\section*{Density-of-states capacitance of one subband at finite temperature}

\subsection*{Model and conventions}

A monolayer MoS$_2$ channel under an HfO$_2$ gate oxide is represented by a model with these premises.
\begin{itemize}
\item The electrons occupy one parabolic two-dimensional subband with bottom $E_1$, twofold spin degeneracy and valley degeneracy $g_v$. The density-of-states mass $m_d$ refers to one valley.
\item The electrons are in equilibrium at temperature $T$ with Fermi level $E_F$. The subband shifts rigidly with the electrostatic energy of the sheet.
\item The sheet has no thickness, the field below it is zero, and no other charge responds. The gate is an ideal metal.
\item $q>0$ is the elementary charge, $n$ the electron density per area. All capacitances are per area.
\end{itemize}

\subsection*{Derivation}

A circle of radius $k$ holds $2g_v\,\pi k^2/(2\pi)^2$ states per area. With $k^2=2m_d(E-E_1)/\hbar^2$, differentiation with respect to $E$ gives a constant density of states,
\begin{equation}
D=\frac{g_v m_d}{\pi\hbar^2}.
\end{equation}
Integration of $D$ times the Fermi function from $E_1$ upwards gives
\begin{equation}
n=D\,k_BT\,\ln\!\left(1+e^{\eta}\right),\qquad \eta=\frac{E_F-E_1}{k_BT}.
\label{eq:n}
\end{equation}
The density-of-states capacitance is defined at constant $T$ as
\begin{equation}
C_{\mathrm{dos}}=q^2\frac{\partial n}{\partial(E_F-E_1)}
=\frac{q^2 g_v m_d}{\pi\hbar^2}\,\frac{1}{1+e^{(E_1-E_F)/k_BT}}.
\label{eq:cmu}
\end{equation}
Solving (\ref{eq:n}) for $e^{\eta}=e^{x}-1$ and inserting it gives the same capacitance as a function of density:
\begin{equation}
C_{\mathrm{dos}}=q^2D\left(1-e^{-x}\right),\qquad x=\frac{n}{D\,k_BT}.
\label{eq:cn}
\end{equation}

Limits:
\begin{itemize}
\item Degenerate, $x\to\infty$: $C_{\mathrm{dos}}\to q^2D$, independent of density and temperature.
\item Nondegenerate, $x\to0$: $C_{\mathrm{dos}}\to q^2n/(k_BT)$, independent of mass and valley degeneracy.
\end{itemize}

\subsection*{Connection to the gate}

The gate voltage supplies the drop across the oxide and the shift of the Fermi level relative to the subband:
\begin{equation}
V_G=\mathrm{const}+\frac{qn}{C_{\mathrm{ox}}}+\frac{E_F-E_1}{q},\qquad
C_{\mathrm{ox}}=\frac{\varepsilon_0\varepsilon_r}{t_{\mathrm{ox}}}.
\end{equation}
Differentiation with respect to the charge $qn$ at constant $T$ gives
\begin{equation}
\frac{1}{C_G}=\frac{1}{C_{\mathrm{ox}}}+\frac{1}{C_{\mathrm{dos}}}.
\label{eq:series}
\end{equation}

\subsection*{Question}

The starting state has $T=$ 300~K, $n=$ 10¹³~cm$^{-2}$ and $t_{\mathrm{ox}}=$ 4~nm. The assumed model parameters are $g_v=$ 2, $m_d=$ 0.5~$m_e$ (with $m_e$ the free-electron mass) and $\varepsilon_r=$ 20. How do $C_{\mathrm{dos}}$ and $C_G$ respond to each of the following changes, made one at a time?
\begin{itemize}
\item[(a)] $T$ rises to 400~K at fixed $n$.
\item[(b)] $m_d$ doubles at fixed $n$ and $T$.
\item[(c)] $n$ doubles at fixed $T$.
\item[(d)] $t_{\mathrm{ox}}$ is halved at fixed $n$ and $T$.
\item[(e)] From a different starting state, with $E_F$ held 50~meV below $E_1$, $T$ rises from 300~K to 400~K.
\end{itemize}
The gate voltage is readjusted in each case to meet the stated condition.

\subsection*{Prediction by reasoning}

Take the logarithm of (\ref{eq:cn}) and differentiate:
\begin{equation}
d\ln C_{\mathrm{dos}}=s\,d\ln n-s\,d\ln T+(1-s)\,d\ln D,\qquad
s=\frac{x}{e^{x}-1}.
\label{eq:sens}
\end{equation}
For $x>0$ the exponential series gives $e^x-1>x$, hence $0<s<1$. This fixes every sign at constant density and bounds every size, for finite changes too, because the inequality holds all along the path.

\textbf{(a)} Heating spreads the same electrons over a wider energy range. $C_{\mathrm{dos}}$ falls, but by a smaller factor than $T$ rises.

\textbf{(b)} A larger mass provides more states per energy, but the fixed number of electrons then fills them less. $C_{\mathrm{dos}}$ rises by less than a factor of 2. Doubling $g_v$ has the same effect, since $g_v$ and $m_d$ enter through their product.

\textbf{(c)} More electrons bring the subband closer to degeneracy. $C_{\mathrm{dos}}$ rises by less than a factor of 2 and stays below $q^2D$.

\textbf{(d)} The oxide thickness does not occur in (\ref{eq:cn}), so $C_{\mathrm{dos}}$ is unchanged. $C_{\mathrm{ox}}$ doubles. The unchanged term $1/C_{\mathrm{dos}}$ in (\ref{eq:series}) keeps the rise of $C_G$ below a factor of 2.

\textbf{(e)} Here (\ref{eq:cmu}) is the convenient form. Its exponent is positive and shrinks on heating, so $C_{\mathrm{dos}}$ rises towards $q^2D/2$. The sign is opposite to that in (a): the negative $\eta$ in (\ref{eq:n}) rises towards zero, so $n$ grows by a larger factor than $T$, and $x$ in (\ref{eq:cn}) increases.

In (a), (b), (c) and (e) $C_{\mathrm{ox}}$ is constant, and (\ref{eq:series}) gives
\begin{equation}
\frac{d\ln C_G}{d\ln C_{\mathrm{dos}}}=\frac{C_{\mathrm{ox}}}{C_{\mathrm{ox}}+C_{\mathrm{dos}}}.
\label{eq:damp}
\end{equation}
This lies between 0 and 1: $C_G$ moves in the same direction as $C_{\mathrm{dos}}$, by a smaller relative amount.

\subsection*{Calculation}

The degenerate value is $q^2D=$ 0.669~F\,m$^{-2}$, and the oxide has $C_{\mathrm{ox}}=$ 0.0443~F\,m$^{-2}$. In the starting state of (a) to (d), $x=$ 0.926, so that
\begin{equation}
C_{\mathrm{dos}}=q^2D(1-e^{-x}),\qquad C_G=\frac{C_{\mathrm{ox}}C_{\mathrm{dos}}}{C_{\mathrm{ox}}+C_{\mathrm{dos}}}
\end{equation}
give 0.404~F\,m$^{-2}$ and 0.0399~F\,m$^{-2}$. The sensitivity is $s=$ 0.607.

The changes act on (\ref{eq:cn}) as follows.
\begin{itemize}
\item (a) $x$ is multiplied by the ratio of the old to the new temperature and becomes 0.694.
\item (b) $D$ doubles and $x$ is halved, so $C_{\mathrm{dos}}$ becomes $2q^2D(1-e^{-x/2})$, with the old $D$ and $x$.
\item (c) $x$ doubles, so $C_{\mathrm{dos}}$ becomes $q^2D(1-e^{-2x})$, with the old $x$.
\item (d) $x$ and $D$ stay as they are.
\item (e) The exponent $(E_1-E_F)/k_BT$ in (\ref{eq:cmu}) falls from 1.93 to 1.45.
\end{itemize}

In the table, $C_{\mathrm{dos}}$ is in F\,m$^{-2}$, and the last two columns give the new value divided by the old one.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & old $C_{\mathrm{dos}}$ & new $C_{\mathrm{dos}}$ & ratio of $C_{\mathrm{dos}}$ & ratio of $C_G$\\
\hline
(a) hotter, fixed $n$ & 0.404 & 0.335 & 0.829 & 0.980\\
(b) doubled $m_d$ & 0.404 & 0.496 & 1.23 & 1.02\\
(c) doubled $n$ & 0.404 & 0.564 & 1.40 & 1.03\\
(d) halved $t_{\mathrm{ox}}$ & 0.404 & 0.404 & 1 & 1.82\\
(e) hotter, fixed $E_F-E_1$ & 0.0845 & 0.127 & 1.50 & 1.13\\
\hline
\end{tabular}
\end{center}

\subsection*{Answer}

At fixed density, heating lowers $C_{\mathrm{dos}}$ by 17.1\%. At the fixed Fermi-level position of (e), the same heating raises it by 50.4\%. A statement about the temperature response therefore has to name the quantity held constant.

With rising temperature, the curve for fixed density falls throughout the plotted range, while the curve for fixed Fermi-level position rises. Plotted is $C_{\mathrm{dos}}$ against $T$, once at $n=$ 10¹³~cm$^{-2}$ and once with $E_F$ held 50~meV below $E_1$, both for $g_v=$ 2 and $m_d=$ 0.5~$m_e$.

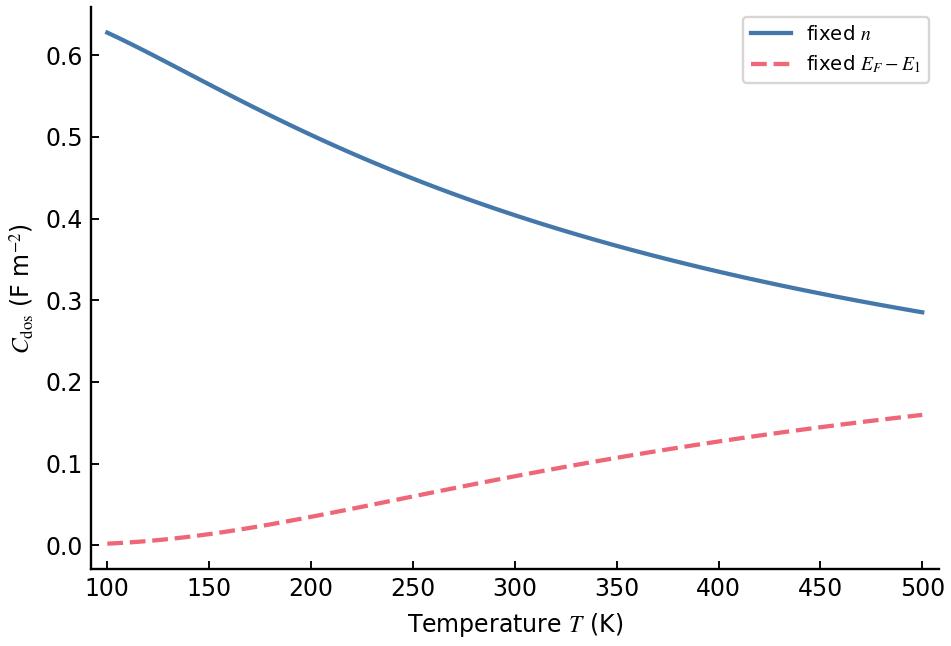

Doubling the mass raises $C_{\mathrm{dos}}$ by 22.7\%, and doubling the density raises it by 39.6\%. The density has the stronger effect here.

Halving the oxide thickness leaves $C_{\mathrm{dos}}$ unchanged and raises $C_G$ by 82.0\%. The shortfall from a full doubling is due to the density-of-states term in (\ref{eq:series}). These values belong to the model with its assumed $g_v$, $m_d$ and $\varepsilon_r$.